\section{Forty--sixty charge partition and the drain transcapacitance}
\label{app:partition}

A long-channel n-channel field-effect transistor in saturation stores a mobile channel charge of magnitude \(\tfrac{2}{3}WLC_{\mathrm{ox}}U\). Here \(W\) and \(L\) are the channel width and length, \(C_{\mathrm{ox}}\) is the gate capacitance per area, and \(U\) is the gate overdrive. Of this charge, two fifths belong to the drain terminal and three fifths to the source terminal. The drain charge responds to the gate voltage, while the gate charge does not respond to the drain voltage:
\begin{equation}
C_{dg}=\tfrac{4}{15}\,WLC_{\mathrm{ox}},\qquad C_{gd}=0 .
\label{eq:claim}
\end{equation}
The derivation obtains the partition from charge continuity, evaluates it for the static channel profile, and confirms it by solving the linearised channel equation.

\subsection{Premises and conventions}

The coordinate \(x\) runs from the source at \(x=0\) to the drain at \(x=L\). Terminal potentials \(v_G\), \(v_D\) and \(v_S\) are measured from the body, which is held at a fixed potential. Terminal currents \(i_G\), \(i_D\) and \(i_S\) are counted positive into the device. The premises are as follows.

\begin{enumerate}
\item The channel is long and uniform, so that the gradual-channel relation holds at each \(x\). The depletion charge and the oxide charge per area are constant in position and time, which makes the threshold voltage \(V_T\) a constant.
\item Mobile electrons move by drift with constant mobility \(\mu\). There is no generation or recombination, and no conduction current enters the gate or the body.
\item The source end is in strong inversion, \(U>0\), and \(v_D\ge v_S\). In saturation the mobile charge density vanishes at the drain end, and the pinched-off region has zero length and stores no charge.
\item The charges are intrinsic: overlap capacitances, fringing capacitances and series resistances are excluded.
\end{enumerate}

Let \(V(x,t)\) be the channel potential relative to the source. The overdrive at the source, the local overdrive, and the mobile charge per area are
\begin{equation}
U=v_G-v_S-V_T,\qquad u(x,t)=U-V(x,t),\qquad q(x,t)=-C_{\mathrm{ox}}\,u(x,t).
\label{eq:charge}
\end{equation}
The charge \(q\) is negative because the carriers are electrons. Since \(V(0,t)=0\), the boundary values of the local overdrive are
\begin{equation}
u(0,t)=U,\qquad u(L,t)=u_D=\max\left(U-v_D+v_S,\;0\right).
\label{eq:boundary}
\end{equation}
Saturation is the range \(v_D-v_S\ge U\), where \(u_D=0\).

\subsection{Terminal currents from continuity}

Let \(I(x,t)\) be the conventional current flowing through the channel from drain to source, that is, towards smaller \(x\). The drift law gives \(I=-\mu W q\,\partial V/\partial x\). At a given time \(U\) does not depend on \(x\), so \(\partial V/\partial x=-\partial u/\partial x\), and
\begin{equation}
I(x,t)=-\mu WC_{\mathrm{ox}}\,u\,\frac{\partial u}{\partial x}
=-\frac{\mu WC_{\mathrm{ox}}}{2}\,\frac{\partial u^2}{\partial x}.
\label{eq:drift}
\end{equation}
A slice between \(x\) and \(x+dx\) receives the current \(I(x+dx,t)\) and loses the current \(I(x,t)\). Conservation of charge in the slice therefore requires
\begin{equation}
\frac{\partial I}{\partial x}=W\,\frac{\partial q}{\partial t}.
\label{eq:continuity}
\end{equation}
At the ends of the channel, the sign conventions give
\begin{equation}
i_D(t)=I(L,t),\qquad i_S(t)=-I(0,t).
\label{eq:ends}
\end{equation}

Integration of Eq.~\eqref{eq:continuity} from \(x\) to \(L\) yields
\begin{equation}
I(x,t)=i_D(t)-W\int_x^L\frac{\partial q(x',t)}{\partial t}\,dx'.
\label{eq:partial}
\end{equation}
Both sides are now averaged over the channel. On the left, Eq.~\eqref{eq:drift} is a total derivative, so the average depends on the boundary values alone:
\begin{equation}
I_T(t)\equiv\frac1L\int_0^L I(x,t)\,dx
=\frac{\mu WC_{\mathrm{ox}}}{2L}\left(U^2-u_D^2\right).
\label{eq:transport}
\end{equation}
This is the static drain current evaluated at the instantaneous terminal voltages. On the right, the double integral covers the triangle \(0\le x\le x'\le L\). Integrating first over \(x\) produces a factor \(x'\):
\begin{equation}
\frac1L\int_0^L dx\int_x^L\frac{\partial q(x',t)}{\partial t}\,dx'
=\int_0^L\frac{x'}{L}\,\frac{\partial q(x',t)}{\partial t}\,dx'.
\label{eq:swap}
\end{equation}
The linear weight is thus a consequence of continuity and of Eq.~\eqref{eq:transport}. The drain current becomes
\begin{equation}
i_D=I_T+\frac{dQ_D}{dt},\qquad
Q_D=W\int_0^L\frac{x}{L}\,q\,dx .
\label{eq:QD}
\end{equation}
The same procedure, with Eq.~\eqref{eq:continuity} integrated from \(0\) to \(x\), gives
\begin{equation}
i_S=-I_T+\frac{dQ_S}{dt},\qquad
Q_S=W\int_0^L\left(1-\frac{x}{L}\right)q\,dx .
\label{eq:QS}
\end{equation}
The two weights add to one, so \(Q_D+Q_S\) is the total mobile charge. Overall neutrality, together with the constant depletion and oxide charges, fixes the gate charge:
\begin{equation}
Q_G=-(Q_D+Q_S)+\text{constant},\qquad i_G=\frac{dQ_G}{dt}.
\label{eq:QG}
\end{equation}
The three terminal currents then add to zero.

Equations~\eqref{eq:QD} and \eqref{eq:QS} hold for the time-dependent profile \(q(x,t)\). The quasi-static premise, used in the next three subsections, replaces this profile by the static one belonging to the instantaneous terminal voltages. The charges then become functions of those voltages.

\subsection{Static profile and terminal charges}

In the static state \(I\) is independent of \(x\). By Eq.~\eqref{eq:drift}, \(u^2\) is then linear in \(x\), and the boundary values in Eq.~\eqref{eq:boundary} give
\begin{equation}
u^2=U^2-\left(U^2-u_D^2\right)\frac{x}{L}.
\label{eq:profile}
\end{equation}
For \(u_D<U\), the position can be replaced by \(u\) as the integration variable:
\begin{equation}
\frac{x}{L}=\frac{U^2-u^2}{U^2-u_D^2},\qquad
\frac{dx}{L}=-\frac{2u\,du}{U^2-u_D^2}.
\label{eq:change}
\end{equation}
Write \(C_0=WLC_{\mathrm{ox}}\) for the total gate-oxide capacitance and \(\eta=u_D/U\) for the ratio of the end values. With \(z=u/U\), the drain charge is
\begin{equation}
Q_D=-\frac{2C_0U}{(1-\eta^2)^2}\int_\eta^1(1-z^2)z^2\,dz
=-\frac{2C_0U}{15}\,\frac{2-5\eta^3+3\eta^5}{(1-\eta^2)^2}.
\label{eq:QDraw}
\end{equation}
The numerator factorises as \((1-\eta)^2(2+4\eta+6\eta^2+3\eta^3)\), and the factor \((1-\eta)^2\) cancels:
\begin{equation}
Q_D=-\frac{2C_0U}{15}\,\frac{2+4\eta+6\eta^2+3\eta^3}{(1+\eta)^2}.
\label{eq:QDgen}
\end{equation}
For the source charge, the weight \(1-x/L\) equals \((z^2-\eta^2)/(1-\eta^2)\), and the corresponding integral gives
\begin{equation}
Q_S=-\frac{2C_0U}{15}\,\frac{3+6\eta+4\eta^2+2\eta^3}{(1+\eta)^2}.
\label{eq:QSgen}
\end{equation}
As the drain-source voltage tends to zero, \(\eta\to1\), and both charges tend to \(-C_0U/2\). This is the equal division required by the symmetry of a uniform channel.

In saturation \(\eta=0\), and Eq.~\eqref{eq:profile} reduces to \(u=U\sqrt{1-x/L}\). With \(y=1-x/L\), the two weighted integrals are elementary:
\begin{align}
Q_D&=-C_0U\int_0^1(1-y)\,y^{1/2}\,dy
=-C_0U\left(\tfrac23-\tfrac25\right)=-\tfrac{4}{15}\,C_0U,
\label{eq:QDsat}\\
Q_S&=-C_0U\int_0^1y^{3/2}\,dy=-\tfrac{6}{15}\,C_0U.
\label{eq:QSsat}
\end{align}
Their sum is \(-\tfrac23C_0U\), and their ratio is \(4:6\). The drain receives the smaller share because the charge density falls towards the drain, where its weight is largest.

\subsection{Transcapacitances in saturation}

The capacitance coefficients are defined by
\begin{equation}
C_{kk}=\frac{\partial Q_k}{\partial v_k},\qquad
C_{kl}=-\frac{\partial Q_k}{\partial v_l}\quad(k\neq l).
\label{eq:Cdef}
\end{equation}
The first index names the terminal whose charge changes, and the second names the terminal whose potential is varied. The saturated charges depend on the potentials through \(U=v_G-v_S-V_T\), so that \(\partial U/\partial v_G=1\), \(\partial U/\partial v_S=-1\) and \(\partial U/\partial v_D=0\). With the terminals in the order \(G,D,S\), the matrix of derivatives is
\begin{equation}
\left(\frac{\partial Q_k}{\partial v_l}\right)=C_0
\begin{pmatrix}
\tfrac{2}{3} & 0 & -\tfrac{2}{3}\\[2pt]
-\tfrac{4}{15} & 0 & \tfrac{4}{15}\\[2pt]
-\tfrac{6}{15} & 0 & \tfrac{6}{15}
\end{pmatrix}.
\label{eq:matrix}
\end{equation}
Each column adds to zero because the total charge is conserved. Each row adds to zero because the charges depend on potential differences. The entry in row \(D\) and column \(G\) gives \(C_{dg}=\tfrac{4}{15}C_0\), and the entry in row \(G\) and column \(D\) gives \(C_{gd}=0\). This proves Eq.~\eqref{eq:claim}.

The same values follow when saturation is approached from smaller drain voltage. In terms of \(U\) and \(u_D\), Eqs.~\eqref{eq:QDgen} and \eqref{eq:QG} read
\begin{align}
Q_D&=-\frac{2C_0}{15}\,
\frac{2U^3+4U^2u_D+6Uu_D^2+3u_D^3}{(U+u_D)^2},
\label{eq:QDdim}\\
Q_G&=\frac{2C_0}{3}\,\frac{U^2+Uu_D+u_D^2}{U+u_D}+\text{constant}.
\label{eq:QGdim}
\end{align}
Below saturation \(u_D=v_G-v_D-V_T\). A change of \(v_G\) therefore shifts \(U\) and \(u_D\) equally, while a change of \(v_D\) shifts \(u_D\) with the opposite sign. Hence
\begin{equation}
C_{dg}=-\left(\frac{\partial Q_D}{\partial U}+\frac{\partial Q_D}{\partial u_D}\right)\to\tfrac{4}{15}C_0,
\qquad
C_{gd}=\frac{\partial Q_G}{\partial u_D}\to0
\quad(u_D\to0).
\label{eq:edge}
\end{equation}
Both coefficients are continuous at the edge of saturation.

The capacitance coefficients \(C_{dg}\) and \(C_{gd}\), in units of \(C_0\), are plotted against the drain-source voltage in units of the overdrive, with \(U\) held fixed. Both start from \(\tfrac12\) at zero drain-source voltage and separate as it rises. From the edge of saturation onwards, \(C_{dg}\) stays at \(\tfrac{4}{15}C_0\) and \(C_{gd}\) stays at zero.

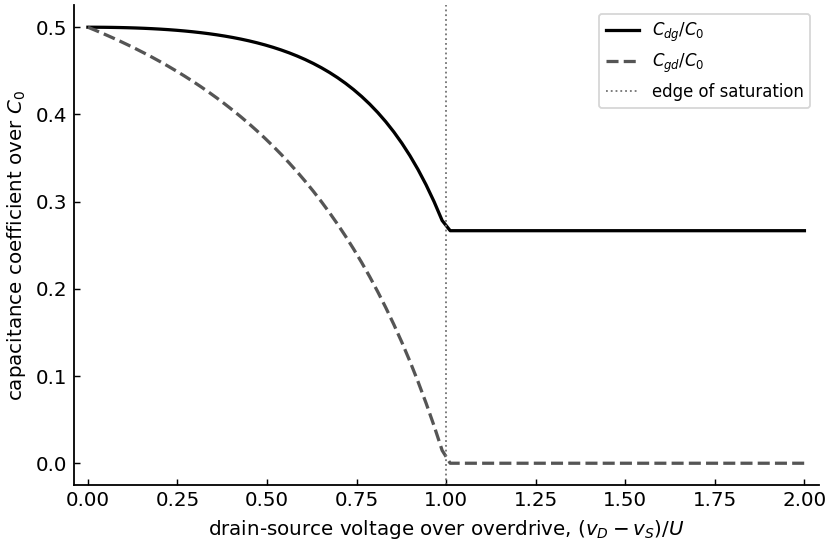

\subsection{Small-signal form}

Let the source and the drain be held at fixed potentials, and let the gate carry a small signal with complex amplitude \(\hat v_g\) and time factor \(e^{j\omega t}\). In saturation, Eq.~\eqref{eq:transport} gives the transconductance
\begin{equation}
g_m=\frac{dI_T}{dU}=\frac{\mu WC_{\mathrm{ox}}U}{L}.
\label{eq:gm}
\end{equation}
Equations~\eqref{eq:QD}, \eqref{eq:QG} and \eqref{eq:matrix} then give the current amplitudes
\begin{equation}
\hat\imath_d=\left(g_m-j\omega C_{dg}\right)\hat v_g,\qquad
\hat\imath_g=j\omega\,\tfrac23C_0\,\hat v_g .
\label{eq:yparams}
\end{equation}
The minus sign has a direct meaning. A rising gate voltage makes \(Q_D\) more negative, so \(dQ_D/dt\) is negative and, by Eq.~\eqref{eq:QD}, the drain current is smaller than \(I_T\). The drain current therefore lags the gate voltage.

A two-terminal capacitor between nodes \(k\) and \(l\) contributes equal entries at positions \((k,l)\) and \((l,k)\) of the matrix of derivatives. A network of such capacitors thus has a symmetric matrix, whereas Eq.~\eqref{eq:matrix} is not symmetric. The matrix is reproduced by a capacitor \(\tfrac23C_0\) between gate and source, together with a controlled current \(-j\omega C_{dg}\hat v_{gs}\) from drain to source, where \(\hat v_{gs}\) is the gate-source amplitude. The transcapacitance \(C_{dg}\) therefore acts in the forward direction without a feedback capacitance \(C_{gd}\).

\subsection{Confirmation from the channel equation}

The quasi-static premise can be dropped. Substitution of Eqs.~\eqref{eq:charge} and \eqref{eq:drift} into Eq.~\eqref{eq:continuity} gives
\begin{equation}
\frac{\partial u}{\partial t}=\frac{\mu}{2}\,\frac{\partial^2u^2}{\partial x^2}.
\label{eq:pde}
\end{equation}
Let \(u=u_0+\hat u\,e^{j\omega t}\) with the saturated static profile \(u_0=U\sqrt y\), and define \(p=u_0\hat u\). To first order in the signal, \(u^2\) changes by \(2p\,e^{j\omega t}\). Since \(\partial^2/\partial x^2=L^{-2}\,d^2/dy^2\), the linearised equation is
\begin{equation}
\frac{d^2p}{dy^2}=\lambda\,\frac{p}{\sqrt y},\qquad
\lambda=j\omega\tau,\qquad \tau=\frac{L^2}{\mu U}.
\label{eq:ode}
\end{equation}
The boundary conditions are \(p=0\) at the drain, \(y=0\), and \(p=U\hat v_g\) at the source, \(y=1\). A series in powers \(y^{1+3n/2}\) satisfies the drain condition. Matching coefficients in Eq.~\eqref{eq:ode} gives the solution with unit slope at \(y=0\):
\begin{equation}
g(y)=y+\frac{4\lambda}{15}\,y^{5/2}+\frac{\lambda^2}{45}\,y^4
+\frac{4\lambda^3}{4455}\,y^{11/2}+\cdots .
\label{eq:series}
\end{equation}
Each coefficient follows from the preceding one on division by \(\tfrac{3n}{2}\left(1+\tfrac{3n}{2}\right)\). This divisor grows without bound, so the series converges for every \(\lambda\).

The source condition fixes \(p=U\hat v_g\,g(y)/g(1)\). The current amplitude from Eq.~\eqref{eq:drift} is \(-\mu WC_{\mathrm{ox}}\,dp/dx=(\mu WC_{\mathrm{ox}}/L)\,dp/dy\). At the drain, \(g'(0)=1\), and therefore
\begin{equation}
\hat\imath_d=\frac{g_m\hat v_g}{g(1)}
=g_m\hat v_g\left[1-\tfrac{4}{15}\,j\omega\tau+O(\omega^2)\right].
\label{eq:full}
\end{equation}
Since \(g_m\tau=C_0\), the term linear in \(\omega\) is \(-j\omega\,\tfrac{4}{15}C_0\hat v_g\), in agreement with Eq.~\eqref{eq:yparams}. At the source, \(g'(1)/g(1)=1+\tfrac{6}{15}\lambda+O(\lambda^2)\), which reproduces the source share. The quasi-static partition thus gives the correct first-order term in frequency under the stated transport premises.

\subsection{Numerical illustration}

Consider a model bulk n-channel amplifier transistor with \(L=1~\mu\mathrm{m}\) and \(W=100~\mu\mathrm{m}\), biased at a gate-source voltage of 1.2~V and a drain-source voltage of 1.5~V. The assumed model parameters are a threshold voltage of 0.7~V, a gate capacitance per area of 2~fF/\(\mu\)m\(^2\), and a mobility of 400~cm\(^2\)/(V\,s). The overdrive is 0.500~V, which is smaller than the drain-source voltage, so the model transistor is saturated.

The total gate-oxide capacitance is \(C_0=\)~200~fF. Equations~\eqref{eq:QDsat} and \eqref{eq:QSsat} give \(Q_D=\)~−26.7~fC and \(Q_S=\)~−40~fC. The drain transcapacitance is
\begin{equation}
C_{dg}=\tfrac{4}{15}C_0=53.3~\mathrm{fF},
\label{eq:number}
\end{equation}
while the intrinsic \(C_{gd}\) is zero.

Equation~\eqref{eq:gm} gives \(g_m=\)~4~mA/V. At a signal frequency of 1~GHz, the transcapacitive term has magnitude \(\omega C_{dg}=\)~0.335~mA/V. To first order in frequency, the drain current lags the gate voltage by \(\omega C_{dg}/g_m\), which is 4.80 degrees. The phase of \(g(1)\), with Eq.~\eqref{eq:series} taken through the term in \(\lambda^3\), gives a lag of 4.80 degrees. The two values agree within one per cent.